# The Luttinger count with zeros of the Green function

## Conventions and statement

**The Green function.** Spin-1/2 fermions occupy a lattice of $L$ sites, with $\hbar$ and the lattice constant set to 1. The Hamiltonian $H$ conserves particle number and is invariant under translations and spin rotations. The temperature is zero, and averages are taken in the equal-weight mixture of the ground states of $K=H-\mu\hat N$. For either spin $\sigma$ the Lehmann representation reads

$$G(k,z)=\int\frac{\rho_k(E)\,dE}{z-E},\qquad \rho_k\ge 0,\qquad \int\rho_k\,dE=1. \tag{1}$$

Adding a particle at a cost $\Omega$ in $K$ gives weight at $E=\Omega$, and removing one gives weight at $E=-\Omega$. We assume that $\rho_k$ vanishes in an interval around $E=0$. The occupation $n_k$ per spin is then the total weight at $E<0$.

**The claim.** Define the self-energy by $G^{-1}=z-\varepsilon_k+\mu-\Sigma$, with $\varepsilon_k$ the bare band, and let a prime denote $\partial/\partial z$. The particle number is

$$N=N_L+I_L,\qquad N_L=\sum_{k,\sigma}\theta\big(G(k,0)\big),\qquad I_L=\sum_{k,\sigma}I_k, \tag{2}$$

$$I_k=\frac1\pi\int_0^\infty d\omega\,\operatorname{Re}\big[G(k,i\omega)\,\Sigma'(k,i\omega)\big],$$

with the step function taking the value $\theta(0)=1/2$. Since $G(k,z^*)=G(k,z)^*$, the integral $I_k$ equals $\int_{-\infty}^{\infty}G\Sigma'\,d\omega/2\pi$, read as a principal value if $G(k,0)=0$. Luttinger's rule $N=N_L$ is the additional statement that the Luttinger integral $I_L$ vanishes.

**Why zeros enter.** For $\Sigma=0$ we have $G(k,0)=1/(\mu-\varepsilon_k)$, and the counted region ends at a pole. If a gap is common to all $k$, then $G(k,0)$ is bounded by (1). Where it is continuous in $k$, it must change sign through a zero, and these zeros form the zero surface.

**Moving the chemical potential.** Write $\mu=\mu_0+x$, and let the ground states, all with $N$ particles, stay the same over an interval of $x$, the charge gap. Addition costs fall by $x$ and removal costs rise by $x$, so each $E$ shifts by $-x$. With $G_0$ the function at $\mu_0$,

$$G(k,z)=G_0(k,z+x),\qquad n_k\ \text{independent of }x. \tag{3}$$

**The atom as a test case.** Take $H=Un_\uparrow n_\downarrow$ with $U>0$ and $\mu_0=U/2$. For $|x|<U/2$ the ground states are the two singly occupied states. Their mixture gives weight 1/2 at each of $E=-x\pm U/2$, so with $y=z+x$,

$$G=\frac12\left[\frac1{y+U/2}+\frac1{y-U/2}\right]=\frac{y}{y^2-U^2/4},\qquad \Sigma=\frac U2+\frac{U^2}{4y}. \tag{4}$$

**One elementary integral.** For real $E\neq0$ we have $\operatorname{Re}(i\omega-E)^{-1}=-E/(\omega^2+E^2)$, and hence

$$\frac12+\frac1\pi\int_0^\infty d\omega\,\operatorname{Re}\frac1{i\omega-E}=\frac12-\frac12\operatorname{sgn}E=\theta(-E). \tag{5}$$

The integral converges absolutely and needs no convergence factor. Both routes use it.

## First route: the phase of G on the imaginary axis

**Splitting the occupation.** Average (5) over $\rho_k$. The order of integration may be exchanged because $\int_0^\infty|E|\,d\omega/(\omega^2+E^2)=\pi/2$ for each $E\ne0$. This gives

$$n_k=\frac12+\frac1\pi\int_0^\infty d\omega\,\operatorname{Re}G(k,i\omega).$$

Differentiating the definition of $\Sigma$ gives $-G'/G^2=1-\Sigma'$, or

$$G=-\partial_z\ln G+G\,\Sigma'.$$

**Which branch of the logarithm.** For $\omega>0$, equation (1) gives

$$\operatorname{Im}G(k,i\omega)=-\omega\int\frac{\rho_k(E)\,dE}{\omega^2+E^2}<0.$$

Thus $G=|G|e^{i\varphi}$ has a smooth phase confined to $-\pi<\varphi<0$, and it cannot wind around the origin. On this axis $\partial_z=-i\partial_\omega$, so $\operatorname{Re}(-\partial_z\ln G)=-\partial_\omega\varphi$. The modulus drops out, and the logarithmic term integrates to $[\varphi(0^+)-\varphi(\infty)]/\pi$.

**The upper end.** The normalisation of $\rho_k$ gives $i\omega G\to1$, so $\varphi(\infty)=-\pi/2$. Therefore

$$n_k=1+\frac{\varphi(0^+)}{\pi}+I_k. \tag{6}$$

**The lower end, and the value of the step at zero.** In the gap $G$ is analytic and real on the real axis, with

$$G'(k,0)=-\int\frac{\rho_k(E)\,dE}{E^2}<0. \tag{7}$$

If $G(k,0)>0$, then $\varphi(0^+)=0$. If $G(k,0)<0$, then $\varphi(0^+)=-\pi$. If $G(k,0)=0$, the leading term is $i\omega G'(k,0)$, and $\varphi(0^+)=-\pi/2$. In these three cases $1+\varphi(0^+)/\pi$ equals 1, 0 and 1/2, which is $\theta(G(k,0))$. Summing (6) over $k$ and $\sigma$ proves (2).

**How the rule fails.** By (3) and (7), $G(k,0)$ decreases strictly as $\mu$ rises through the gap. It changes sign at most once, from positive to negative. At such a crossing the step drops by one while $n_k$ stays fixed, so $I_k$ rises by one. Luttinger's rule cannot hold on both sides of a crossing.

**The atom by direct integration.** Equation (4) gives

$$G\Sigma'=-\frac{U^2}{4y\,(y^2-U^2/4)}=\frac1y-\frac12\left[\frac1{y+U/2}+\frac1{y-U/2}\right].$$

The two poles in the bracket lie on opposite sides of $z=0$, and their contributions cancel by (5). The term $1/y$, located at the zero of $G$, gives $\tfrac12\operatorname{sgn}x$ per spin. Also $G(0)=x/(x^2-U^2/4)$ has the sign of $-x$. With $N=1$ throughout,

$$(N_L,I_L)=\begin{cases}(2,-1),&0<\mu<U/2,\\ (1,0),&\mu=U/2,\\ (0,1),&U/2<\mu<U.\end{cases} \tag{8}$$

## Second route: counting negative eigenvalues

**A matrix with the same Green function.** Take a finite lattice, fix $k$ and $\sigma$, and assume $G(0)\ne0$. The spectrum consists of $M$ distinct energies $E_j\neq0$ with weights $w_j>0$. The numbers $\sqrt{w_j}$ form a unit vector, so they can serve as the first column of an orthogonal matrix $O$. Define

$$h=O^{T}\operatorname{diag}(E_j)\,O=\begin{pmatrix}a&v^T\\ v&D\end{pmatrix},$$

where $a$ is a number and $D$ is a symmetric matrix of size $M-1$. The upper left element of $(z-h)^{-1}$ is $\sum_jw_j/(z-E_j)=G(z)$. The interacting $G$ is thus that of one free level coupled by $v$ to $M-1$ auxiliary levels.

**What the auxiliary levels are.** Block inversion and Cramer's rule give

$$G=\frac1{z-a-v^T(z-D)^{-1}v}=\frac{\det(z-D)}{\det(z-h)},\qquad \Sigma'=-v^T(z-D)^{-2}v. \tag{9}$$

Since $G$ has $M$ poles, no factor of the denominator cancels. The eigenvalues of $D$ are therefore the zeros of $G$, and $G(0)\neq0$ makes $D$ invertible.

**Where the step function comes from.** Let $\nu(A)$ be the number of negative eigenvalues of a symmetric matrix $A$. Multiplication shows that

$$T^ThT=\begin{pmatrix}s&0\\0&D\end{pmatrix},\qquad T=\begin{pmatrix}1&0\\-D^{-1}v&\mathbb 1\end{pmatrix},\qquad s=a-v^TD^{-1}v.$$

Equation (9) gives $s=-1/G(0)$. By Sylvester's law of inertia, a congruence with an invertible real matrix preserves $\nu$, so

$$\nu(h)=\nu(D)+\theta\big(G(0)\big). \tag{10}$$

The step function is the number of poles minus the number of zeros on the negative real axis.

**Where the particle number comes from.** The projector $\theta(-h)$ onto the negative eigenvalues has trace $\nu(h)$. Its upper left element is $\sum_{E_j<0}w_j=n_k$. Call the rest of its trace $n_{\rm aux}$, the occupation of the auxiliary levels. Then $\nu(h)=n_k+n_{\rm aux}$, and (10) becomes

$$n_k=\theta\big(G(0)\big)+\nu(D)-n_{\rm aux}. \tag{11}$$

**Identifying the remainder.** The lower diagonal block of $(z-h)^{-1}$ is

$$R=(z-D)^{-1}+G\,(z-D)^{-1}vv^T(z-D)^{-1}.$$

Taking the trace and using (9),

$$\operatorname{Tr}(z-D)^{-1}-\operatorname{Tr}R=G\,\Sigma'.$$

Apply (5) to $D$ and to $h$ in their eigenbases. The first trace yields $\nu(D)$ and the second yields $n_{\rm aux}$, each up to the same constant $(M-1)/2$, which cancels. Hence

$$I_k=\nu(D)-n_{\rm aux}. \tag{12}$$

Inserting this in (11) and summing proves (2) again. The Luttinger integral is the occupation that the auxiliary levels lose when the coupling $v$ is switched on.

**The failure in this language.** Raising $\mu$ by $x$ subtracts $x$ times the unit matrix from $h$ and from $D$. Within the gap no eigenvalue of $h$ changes sign, so the projector and $n_{\rm aux}$ stay fixed. An eigenvalue of $D$ can change sign, and $I_k$ then rises by one.

For the atom,

$$h=\begin{pmatrix}-x&U/2\\U/2&-x\end{pmatrix},\qquad D=-x.$$

The occupied eigenvector is $(1,-1)/\sqrt2$, so $n_{\rm aux}=1/2$, while $\nu(D)=\theta(x)$. Equation (12) gives $\tfrac12\operatorname{sgn}x$ per spin and reproduces (8) for $x\neq0$.

## The half-filled chain

**The symmetry.** Take the Hubbard ring with $L$ a multiple of 4, nearest-neighbour hopping $t>0$ and band $\varepsilon_k=-2t\cos k$. At $\mu_0=U/2$, up to a constant,

$$K=-t\sum_{j,\sigma}\big(c^\dagger_{j\sigma}c_{j+1,\sigma}+\text{h.c.}\big)+U\sum_j\big(n_{j\uparrow}-\tfrac12\big)\big(n_{j\downarrow}-\tfrac12\big).$$

Assume a charge gap around $x=0$ with $N=L$. The unitary map $c_{j\sigma}\to(-1)^jc^\dagger_{j\sigma}$ leaves $K$ and its ground-state mixture invariant and sends $c_{k\sigma}$ to $c^\dagger_{\pi-k,\sigma}$. It exchanges addition at $k$ with removal at $\pi-k$, so

$$G_0(k,z)=-G_0(\pi-k,-z),\qquad n_{\pi-k}=1-n_k. \tag{13}$$

**Zeros at the symmetric point.** The momenta $k=\pm\pi/2$ are their own partners modulo $2\pi$, so (13) forces $G_0(\pm\pi/2,0)=0$. For any $k$, the steps at $k$ and $\pi-k$ add up to one. Thus $N_L=L=N$ and $I_L=0$ at $\mu=U/2$.

This is a cancellation, $I_{\pi-k}=-I_k$. Off the zero surface, an individual $I_k=n_k-\theta(G(k,0))$ is nonzero whenever $0<n_k<1$.

**Away from the symmetric point.** For $x>0$ in the gap, (7) and (13) give $G_0(k,x)+G_0(\pi-k,x)<0$. The two steps of a pair then add up to at most one. At $k=\pm\pi/2$ the step falls from 1/2 to 0 for both spins, so $I_L\ge2$. The same argument for $x<0$ gives $I_L\le-2$.

In the infinite chain, assume in addition that $G_0(k,x)$ is continuous in $k$. For $x\neq0$ a whole interval around $\pi/2$ then has the sign of $-x$, and $I_L/L$ is nonzero with the sign of $x$. Within the gap, Luttinger's rule holds at $\mu=U/2$ and at no other value.

**A chain in which the motion has a closed form.** Replace the Hubbard interaction by one that is local in momentum, the Hatsugai–Kohmoto model:

$$H=\sum_k\big[\varepsilon_k(n_{k\uparrow}+n_{k\downarrow})+Un_{k\uparrow}n_{k\downarrow}\big].$$

Each momentum is an atom with $x$ replaced by $x-\varepsilon_k$. For $U>4t$ and $|x|<U/2-2t$ all of them are singly occupied, so $N=L$. The atomic result gives the step $\theta(\varepsilon_k-x)$ and $I_k=\tfrac12\operatorname{sgn}(x-\varepsilon_k)$.

For $x$ in the gap with $|x|<2t$, the zeros sit at $\pm k_0$, where $\varepsilon_{k_0}=x$, and the counted momenta are $k_0<|k|\le\pi$. As $L\to\infty$,

$$k_0=\frac\pi2+\arcsin\frac{x}{2t},\qquad \frac{N_L}{L}=2\left(1-\frac{k_0}{\pi}\right),\qquad \frac{I_L}{L}=\frac2\pi\arcsin\frac{x}{2t}. \tag{14}$$

If $U>8t$, the gap extends beyond $|x|=2t$, where the zeros have left the zone and the atomic counts return. For assumed model parameters $t$ = 1 eV and $U$ = 10 eV, the gap covers $|x|$ < 3 eV. Each row below has $N/L=1$.

| $x$ (eV) | $k_0/\pi$ | $N_L/L$ | $I_L/L$ |
|---|---|---|---|
| −2.5 | no zero | 2 | −1 |
| −1 | 0.333 | 1.333 | -0.333 |
| 0 | 1/2 | 1 | 0 |
| 0.5 | 0.580 | 0.839 | 0.161 |
| 1.5 | 0.770 | 0.460 | 0.540 |
| 2.5 | no zero | 0 | 1 |

The count $N_L/L$ falls from 2 to 0 as the zeros cross the zone, while $I_L/L$ rises from −1 to 1 and keeps their sum at $N/L=1$. The curves show (14), continued by the atomic counts for $|x|>2t$, over the whole gap of the Hatsugai–Kohmoto chain with $t$ = 1 eV and $U$ = 10 eV. The ground states are the same throughout, yet the count equals the density only at $x=0$.

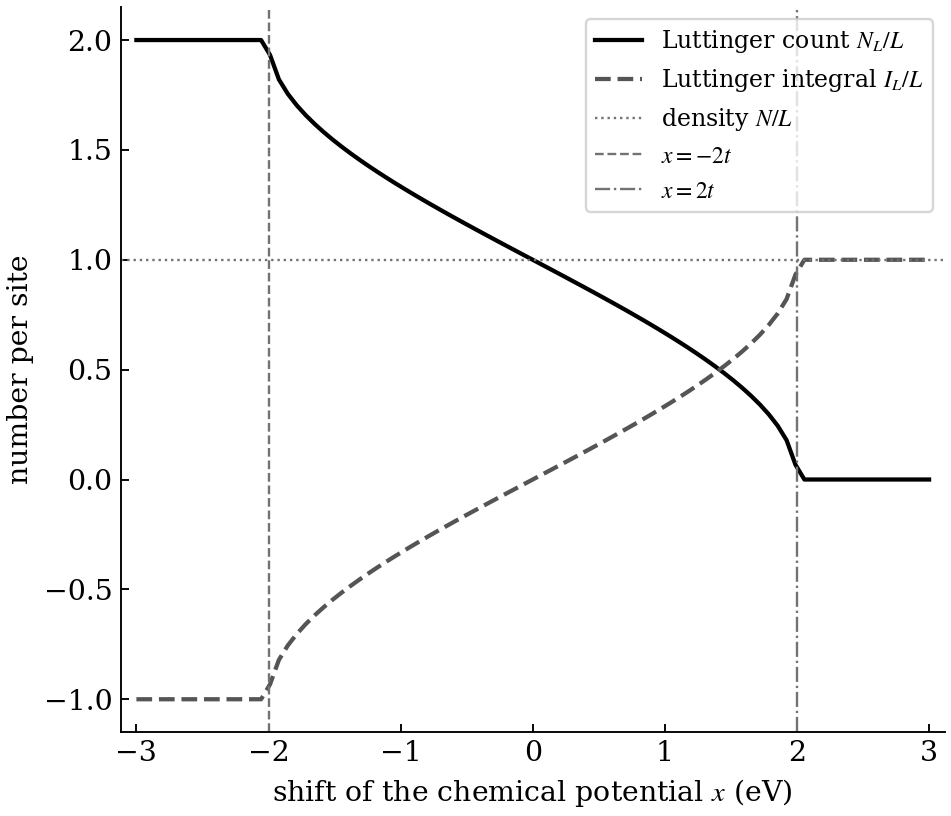

## What each route assumes

**Both routes** use zero temperature, a Green function diagonal in momentum and spin, and the positive normalised spectrum (1). Neither expands in $U$ or connects the state to a free Fermi gas. Both establish the identity (2), and neither sets $I_L$ to zero.

**The phase route** uses positivity to fix the branch of the logarithm and normalisation to fix the phase at infinity. Equation (6) holds if there is no delta function at $E=0$ and $\varphi(0^+)$ exists. The gap enters when that phase is converted into a step function. The route admits continuous spectra, hence the infinite chain, and it covers momenta on the zero surface.

**The eigenvalue route** uses positivity and normalisation to build a real symmetric matrix. It requires finitely many poles, with neither a pole nor a zero at $z=0$. It therefore excludes $k=\pm\pi/2$ at $\mu=U/2$, and it reaches the infinite chain as a limit of finite rings. It needs no logarithm or choice of branch, and it gives $I_k$ the meaning (12).

**The conclusions about Luttinger's rule** need further premises. Its failure follows when the ground states stay fixed over an interval of $\mu$ in which a zero of $G$ crosses $z=0$. Its validity at $\mu=U/2$ in the half-filled chain follows from the particle–hole symmetry (13).